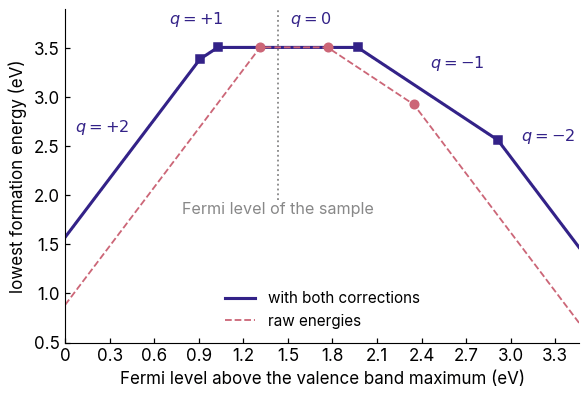

The curves give the lowest formation energy of a substitutional impurity in a model semiconductor with gap and screening close to those of GaN. Read to about 0.1 eV:

| Fermi level (eV) | Solid (eV) | Dashed (eV) | Solid − dashed (eV) |
|---:|---:|---:|---:|
| 0 | 1.6 | 0.9 | 0.7 |
| 0.6 | 2.8 | 2.1 | 0.7 |
| 1.2 | 3.5 | 3.3 | 0.2 |
| 1.5 | 3.5 | 3.5 | 0.0 |
| 2.1 | 3.4 | 3.2 | 0.2 |
| 2.7 | 2.8 | 2.2 | 0.6 |
| 3.3 | 1.8 | 1.0 | 0.8 |

The last column is the error of the simple formula, which takes the supercell energies without image-charge and alignment corrections. It vanishes between the two upper salmon markers, where both curves describe the neutral defect; the sample's Fermi level lies inside that stretch. If an error of about 0.2 eV is acceptable, **the simple formula serves from roughly 1.2 to 2.35 eV**. For abundance it isn't: at 800 K, 0.2 eV in the exponent is a factor of about 18, so keep to the shared plateau, roughly 1.3 to 1.8 eV.

The 0.2 eV range reaches much further beyond the plateau on the right than on the left. On the right, the dashed line passes through $q=-1$, and the error pauses near 0.2 eV. On the left, count the markers: the dashed line has no corner for $q=+1$. It drops straight from the plateau with slope 2, so the error grows twice as fast and finds no such pause. The image-charge correction scales as $q^2$, raising $q=+2$ far more than $q=+1$; this opens the short $+1$ segment on the solid line.

The range holds for energies, not for transition levels. Compare the lowest salmon marker with the lowest blue square on the right: their horizontal separation is nearly three times the 0.2 eV energy error. A level depends on the difference between two corrections, and from $q=-1$ to $q=-2$ the image-charge part grows by $4-1=3$ units. A formation energy good to 0.2 eV can therefore still go with a charge transition misplaced by more than half an electronvolt.